A charge-trap memory cell stores a bit as electrons caught in defects, each a small energy well. Nobody can lower a ruler into those wells. But warm the cell, wait, and the way the charge leaks out tells you how widely their depths are spread.

The orange curve comes from a model of such a cell, with a storage layer resembling silicon nitride, kept at 398 K. Heat alone frees the electrons, and none are caught again.

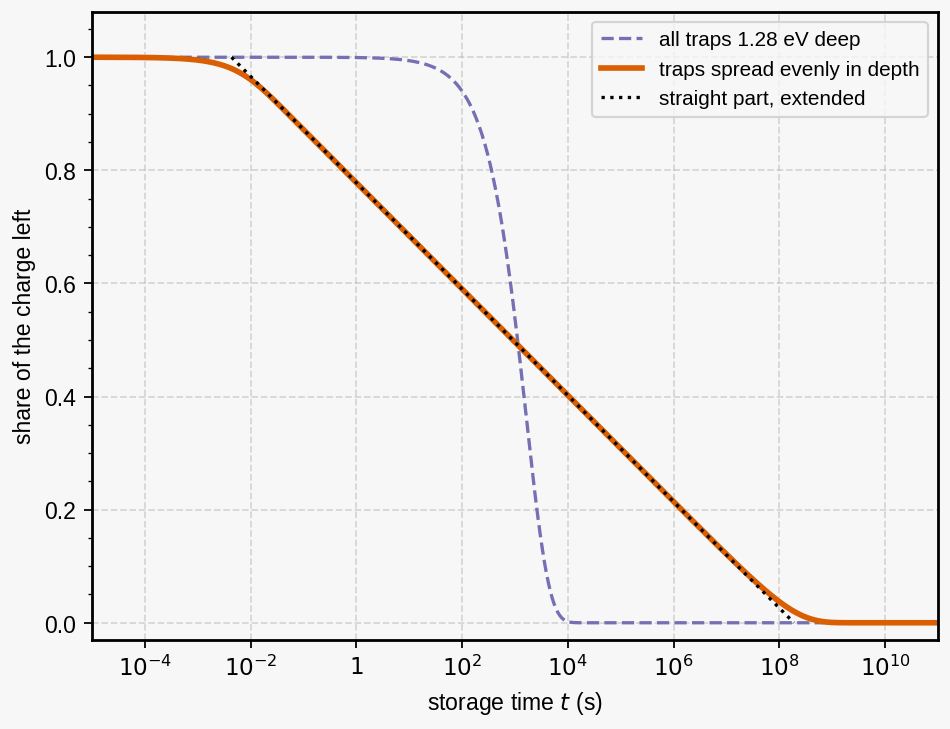

Start where the orange and dashed curves cross. Two cells, one with wells of a single depth and one with a broad mixture, have lost about half their charge at nearly the same moment. A half-life therefore says almost nothing about the spread. The slope does.

An electron's average wait grows exponentially with the depth of its well. Making the wait ten times longer takes a fixed extra depth, $kT\ln 10$, where $k$ is Boltzmann's constant and $T$ the temperature. At 398 K that is 0.079 eV. So the time axis is also a depth scale: each factor of ten in time empties the next 0.079 eV of wells.

Now read the orange curve at 1 s and at $10^6$ s, a little under twelve days later. The share left drops from about 0.78 to 0.21, or 0.095 for each factor of ten. If every 0.079 eV slice holds 0.095 of the charge, the whole charge occupies

$$\frac{0.079\ \text{eV}}{0.095}\approx 0.83\ \text{eV}.$$

That is the hidden spread, from the shallowest well to the deepest.

Strictly, those twelve days sampled only six slices, about 0.47 eV. The rest of the answer assumes that the unseen wells are just as evenly distributed. Here the full curve lets you check: it follows the dotted extension of that slope almost to both ends, leaving it only where nearly all the charge remains or nearly all has gone. Had the wells been crowded at some depth, the curve would have steepened at the matching time.

There is a limit to how fine a crowd could be seen. The dashed curve belongs to wells of exactly one depth, yet most of its fall still takes up roughly two factors of ten in time, because escape is a matter of chance. Detail much finer than about 0.16 eV is smeared out. The same blur rounds the two corners of the orange curve.

The method has one pleasant strength. To find how deep the wells are, you must know how often an electron tries to escape, a number that is hard to pin down. To find their spread, you don't: changing that rate slides the whole curve sideways and leaves its slope alone.

In a real cell, electrons tunnelling out from different distances could also draw a nearly straight line. A second temperature helps to separate the two: for escape by heat from this even spread, the slope grows in proportion to $T$.

Run time: the run behind this took 0.18 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
